**Question.** I solve the steady hole continuity equation in a reverse-biased silicon diode on a two-dimensional mesh, with the electrostatic potential held fixed. This gives a sparse, nonsymmetric linear system $Ap=b$. Suppose I run Gaussian elimination but discard every entry outside a fixed pattern that contains the diagonal. Can a pivot vanish? How do the pivots compare with those of complete elimination? Does the iteration built on the incomplete factors converge from any starting density?

---

**Answer.** No pivot vanishes. Each one is positive and at least as large as its counterpart in complete elimination, and the iteration converges from any start. The six problems below prove this and apply it to the diode.

**Conventions.** Inequalities between matrices or vectors hold entry by entry, and $e$ is the vector of ones. A *nonsingular M-matrix* has $a_{ij}\le 0$ for $i\ne j$ and $A^{-1}\ge 0$. The pattern $P$ is a set of positions $(i,j)$ that contains every $(i,i)$. Elimination runs in the order $1,\dots,n$ without row interchanges, and $L$ has unit diagonal.

## Problem 1: the continuity matrix is an M-matrix

Let $u=\psi/V_T$ with $V_T=k_BT/q$, and let the hole particle flux along a mesh edge be $F=-D(p'+pu')$. On each edge take $D$ and $F$ constant and $u$ linear. Node $i$ has volume $\Omega_i$, a loss rate $c_ip_i$ with $c_i\ge0$, and a fixed generation rate $G_i$. The unknown nodes are connected by edges among themselves, and at least one has an edge to a node of prescribed density. Find $A$ and show that it is a nonsingular M-matrix.

**Solution.** Let the edge from $i$ to $j$ have length $h_{ij}$, and put $\delta=u_j-u_i$. Multiplying the flux law by $e^{u}$ gives $(pe^{u})'=-(F/D)e^{u}$. Integration along the edge yields

$$F_{ij}=\frac{D}{h_{ij}}\left[B(\delta)\,p_i-B(-\delta)\,p_j\right],\qquad B(x)=\frac{x}{e^x-1},\quad B(0)=1 .$$

With face area $\sigma_{ij}$ and $g_{ij}=D\sigma_{ij}/h_{ij}>0$, the balance $\sum_j\sigma_{ij}F_{ij}+\Omega_i(c_ip_i-G_i)=0$ has the matrix entries

$$a_{ii}=\Omega_ic_i+\sum_j g_{ij}B(u_j-u_i),\qquad a_{ij}=-g_{ij}B(u_i-u_j).$$

The sum in $a_{ii}$ includes edges to prescribed nodes, whose densities go to the right-hand side. Since $B>0$, the off-diagonal entries are nonpositive.

For the inverse, write $p_i=e^{-u_i}\varphi_i$. Then

$$(Ap)_i=\sum_{j\ \text{unknown}}k_{ij}(\varphi_i-\varphi_j)+d_i\varphi_i,\qquad k_{ij}=g_{ij}\frac{u_j-u_i}{e^{u_j}-e^{u_i}}>0,$$

where the fraction means $e^{-u_i}$ if $u_i=u_j$. Here $d_i\ge0$ collects the loss term and the edges to prescribed nodes, and $d_i>0$ for at least one $i$.

Let $Ap\ge0$ and suppose the smallest $\varphi_i$ is negative. At that node every term on the right is nonpositive, while their sum is nonnegative, so every term vanishes. Hence $d_i=0$ and all unknown neighbours share the same minimum. Repeating the argument along edges reaches a node with $d_i>0$, a contradiction.

So $Ap\ge0$ implies $p\ge0$. If $Ap=0$, this applies to $p$ and $-p$, so $p=0$ and $A$ is nonsingular. Each column of $A^{-1}$ solves $Ap=e_k\ge0$, with $e_k$ a unit vector, so $A^{-1}\ge0$.

## Problem 2: incomplete elimination does not break down

Let $A$ be a nonsingular M-matrix. Set its entries outside $P$ to zero, and after each elimination step set the updated entries outside $P$ to zero again. Show that every pivot is positive.

**Solution.** Put $w=A^{-1}e$. No row of $A^{-1}$ is zero, so $w>0$, and $Aw=e>0$. The proof carries two properties from step to step:

1. The off-diagonal entries are nonpositive.
2. The active matrix times the remaining part of $w$ is positive.

Discarding a nonpositive off-diagonal entry replaces it by zero. This keeps property 1 and cannot lower any component in property 2.

Now let $M$ be an active matrix with both properties, with indices restarted at 1, and let $y=Mw>0$. Its pivot satisfies

$$m_{11}w_1=y_1-\sum_{j>1}m_{1j}w_j\ge y_1>0 .$$

Elimination produces $s_{ij}=m_{ij}-m_{i1}m_{1j}/m_{11}$ for $i,j>1$. For $i\neq j$ this is nonpositive, because the product $m_{i1}m_{1j}$ is nonnegative. Furthermore,

$$\sum_{j>1}s_{ij}w_j=y_i-\frac{m_{i1}}{m_{11}}\,y_1\ \ge\ y_i>0 .$$

Both properties survive the elimination and the discarding that follows. By induction every pivot is positive. The multipliers $l_{ij}$ with $i>j$ and the entries $u_{ij}$ with $i<j$ are nonpositive.

## Problem 3: the pivots are no smaller than the exact ones

Compare the incomplete pivots with those of complete elimination on the same $A$ in the same order.

**Solution.** Complete elimination is the case in which $P$ contains all positions, so Problem 2 covers it too. Let $M$ be its active matrix at some step and $\tilde M$ the incomplete one. The claim is $\tilde M\ge M$.

It holds at the start, because discarding replaces nonpositive entries by zero. Suppose it holds at some step. Then $\tilde m_{11}\ge m_{11}>0$, while $0\ge\tilde m_{i1}\ge m_{i1}$ and $0\ge\tilde m_{1j}\ge m_{1j}$. Therefore

$$\frac{\tilde m_{i1}\tilde m_{1j}}{\tilde m_{11}}\le\frac{m_{i1}m_{1j}}{m_{11}},\qquad \tilde m_{ij}-\frac{\tilde m_{i1}\tilde m_{1j}}{\tilde m_{11}}\ \ge\ m_{ij}-\frac{m_{i1}m_{1j}}{m_{11}} .$$

Discarding further entries raises the left side or leaves it unchanged. The order passes to the next step, and its leading diagonal entry gives

$$\tilde u_{kk}\ge u_{kk}>0\quad\text{for every }k .$$

## Problem 4: the factors give a regular splitting

Let $K=LU$ be the product of the incomplete factors and $R=K-A$. A splitting $A=K-R$ is *regular* if $K^{-1}\ge0$ and $R\ge0$. Show that this one is.

**Solution.** At a position in $P$ every update is kept, so the elimination formulas give $(LU)_{ij}=a_{ij}$ and $R_{ij}=0$.

At a position outside $P$ we have $i\ne j$, and the factor entry stored there is zero. Hence

$$R_{ij}=\sum_{k<\min(i,j)}l_{ik}u_{kj}-a_{ij}\ \ge\ 0,$$

since each product has two nonpositive factors and $a_{ij}\le0$.

For the inverse, write $L=I-N$. The matrix $N\ge0$ is strictly lower triangular, so $N^n=0$ and $L^{-1}=I+N+\dots+N^{n-1}\ge0$. Likewise $U=E(I-N')$, with $E$ the positive diagonal of pivots and $N'\ge0$ strictly upper triangular, so $U^{-1}\ge0$. Thus $K^{-1}=U^{-1}L^{-1}\ge0$.

## Problem 5: the iteration converges

Consider $p^{(m+1)}=p^{(m)}+K^{-1}(b-Ap^{(m)})$. Show that its iteration matrix has spectral radius below 1, and find a bound that can be computed.

**Solution.** The error is multiplied in each sweep by $T=I-K^{-1}A=K^{-1}R\ge0$. With $w=A^{-1}e>0$ from Problem 2,

$$w-Tw=K^{-1}Aw=K^{-1}e>0,$$

because $K^{-1}\ge0$ has no zero row. Hence

$$\theta=\max_i\frac{(Tw)_i}{w_i}<1 .$$

If a vector $v$ satisfies $|v|\le Cw$, then $|Tv|\le T|v|\le C\,Tw\le\theta\,Cw$. So the largest value of $|\text{error}_i|/w_i$ shrinks at least by the factor $\theta$ in every sweep. Applied to an eigenvector with $C=\max_i|v_i|/w_i$, the same estimate gives

$$\rho(T)\le\theta<1 .$$

There is a consequence for densities. If $b\ge0$ and $p^{(0)}=0$, then $p^{(m)}=\sum_{k=0}^{m-1}T^kK^{-1}b$. Every term is nonnegative, so the iterates rise towards the solution and never become negative.

## Problem 6: hole continuity in a reverse-biased silicon diode

An abrupt silicon junction at 300 K has doping $N_d=$ 10¹⁶ cm⁻³ on both sides, a reverse bias $V_R=$ 5 V and an assumed built-in potential $V_{bi}=$ 0.7 V. Its relative permittivity is 11.7 (compiled value, Ioffe Institute, 300 K). Take the potential from the depletion approximation.

The depletion layer, of width $W$, is divided into 20 equal intervals of length $h$. Consider a mesh block that starts at its p-side edge, with planes $k=0,\dots,4$ and two rows, also a distance $h$ apart. The insulating top and bottom boundaries lie $h/2$ outside the two rows. As model assumptions, $D$ is uniform, loss and generation inside the block are zero, and the hole density is $N_d$ on plane 0 and zero on plane 4. Factorise on the five-point pattern of the mesh and test the results above.

**Solution.**

*Potential.* With $\Psi=V_{bi}+V_R$ and permittivity $\varepsilon$, half of $\Psi$ drops on each side, so $qN_d(W/2)^2/(2\varepsilon)=\Psi/2$ and

$$W=2\sqrt{\frac{\varepsilon\Psi}{qN_d}} .$$

This gives $W=$ 1210 nm and $h=$ 60.7 nm. The four intervals lie in the p-side half, where the potential rises quadratically from the layer edge:

$$u_k=\eta k^2,\qquad \eta=\frac{qN_dh^2}{2\varepsilon V_T}.$$

Here $\eta=$ 1.10. The interval ending at plane $k$ has the step $\delta_k=(2k-1)\eta$.

*Matrix.* Every edge has length $h$ and every face has the same area, so all $g_{ij}$ are equal; divide the system by their common value. Number the unknowns 1, 2, 3 along the lower row and 4, 5, 6 along the upper row. Each row contributes the same tridiagonal block $H$:

$$H_{kk}=B(-\delta_k)+B(\delta_{k+1})+1,\quad H_{k,k+1}=-B(-\delta_{k+1}),\quad H_{k+1,k}=-B(\delta_{k+1}),$$

$$A=\begin{pmatrix}H&-I\\-I&H\end{pmatrix}.$$

Problem 1 applies: the nodes are connected, and nodes 1, 3, 4 and 6 have edges to prescribed planes. So $A$ is a nonsingular M-matrix.

*Pivots.* Eliminating a node creates fill between its right and upper neighbours, which are diagonal neighbours of each other and lie outside the pattern. The incomplete pivots therefore obey

$$\tilde u_{ii}=a_{ii}-\frac{a_{i,i-1}a_{i-1,i}}{\tilde u_{i-1,i-1}}-\frac{a_{i,i-3}a_{i-3,i}}{\tilde u_{i-3,i-3}},$$

where a term is absent if the left or lower neighbour is not an unknown. The first three pivots equal the exact ones, since the leading block $H$ is tridiagonal and has no fill. The exact pivots of the upper row are those of the Schur complement $H-H^{-1}$.

| Node | Exact pivot | Incomplete pivot |
|---|---|---|
| 4 | 2.40292 | 2.41600 |
| 5 | 4.01066 | 4.04416 |
| 6 | 6.35106 | 6.35372 |

Each incomplete pivot exceeds its exact partner, in agreement with Problem 3.

*Remainder.* The nonzero entries of $R$ are the four discarded fills:

$$R_{24}=\frac{B(\delta_2)}{\tilde u_{11}},\quad R_{42}=\frac{B(-\delta_2)}{\tilde u_{11}},\quad R_{35}=\frac{B(\delta_3)}{\tilde u_{22}},\quad R_{53}=\frac{B(-\delta_3)}{\tilde u_{22}} .$$

All four are positive, as Problem 4 requires.

*Convergence.* Let $S$ be the diagonal matrix with entries $e^{u/2}$ at the nodes. Because $B(-x)=e^xB(x)$, the matrices $SKS^{-1}$ and $SRS^{-1}$ are symmetric, and the first is positive definite because its pivots are positive. The eigenvalues of $T=K^{-1}R$ are therefore real and follow from the symmetric problem $SRS^{-1}v=\lambda\,SKS^{-1}v$. The results are

- spectral radius $\rho(T)=$ 0.0819,
- sweep bound $\theta=$ 0.241.

Both are below 1. The bound guarantees that 10 sweeps reduce the $w$-weighted error by a factor of 10⁻⁶ or better.

The error factor per sweep, given by the spectral radius $\rho(T)$ and by its bound $\theta$, is plotted against the reverse bias $V_R$, with the doping fixed at 10¹⁶ cm⁻³, the temperature at 300 K, the built-in potential at 0.7 V and the depletion layer always divided into 20 intervals. Both curves stay below 1, with $\rho(T)$ below $\theta$. At high bias the spectral radius is close to zero while the bound remains well above it, so the guarantee becomes increasingly cautious.

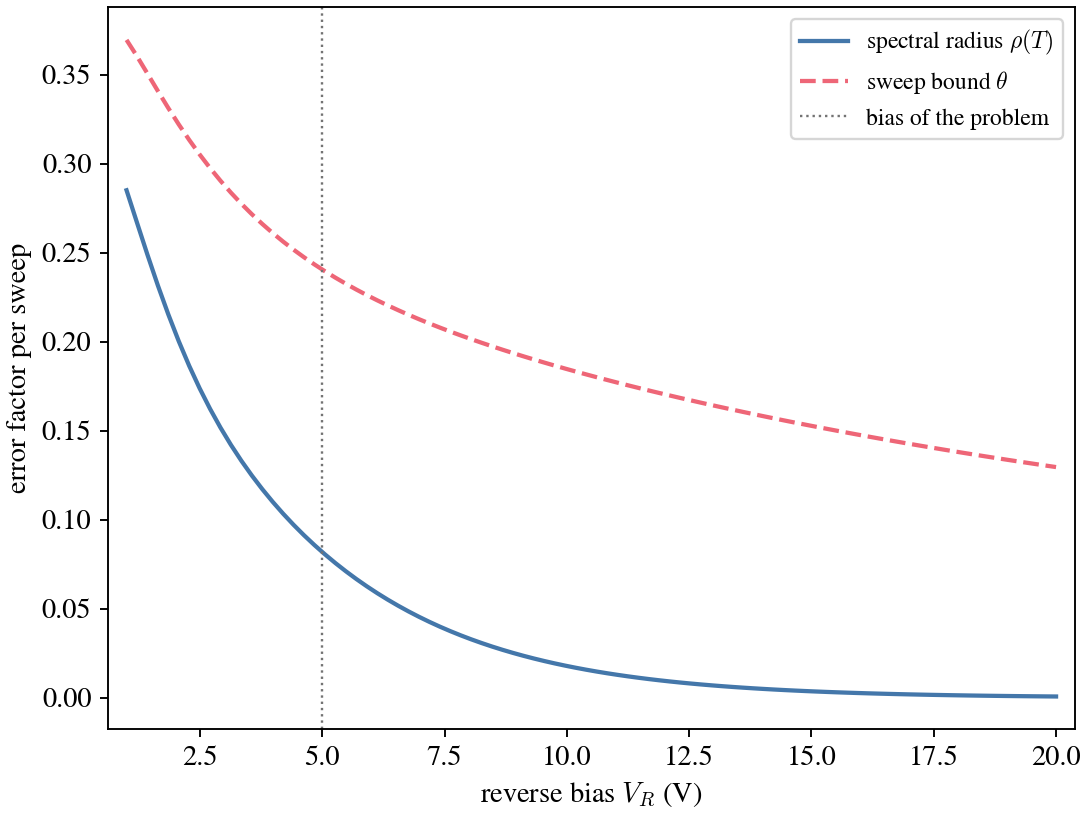

*Hole density.* The right-hand side is $b_1=b_4=B(\delta_1)N_d$, with zeros elsewhere. Starting from zero density, node 1 takes these values:

| Stage | $p_1/N_d$ |
|---|---|
| After sweep 1 | 0.324595 |
| After sweep 2 | 0.331193 |
| Solution of $Ap=b$ | 0.332063 |

The density rises towards the solution from below, as the series in Problem 5 demands.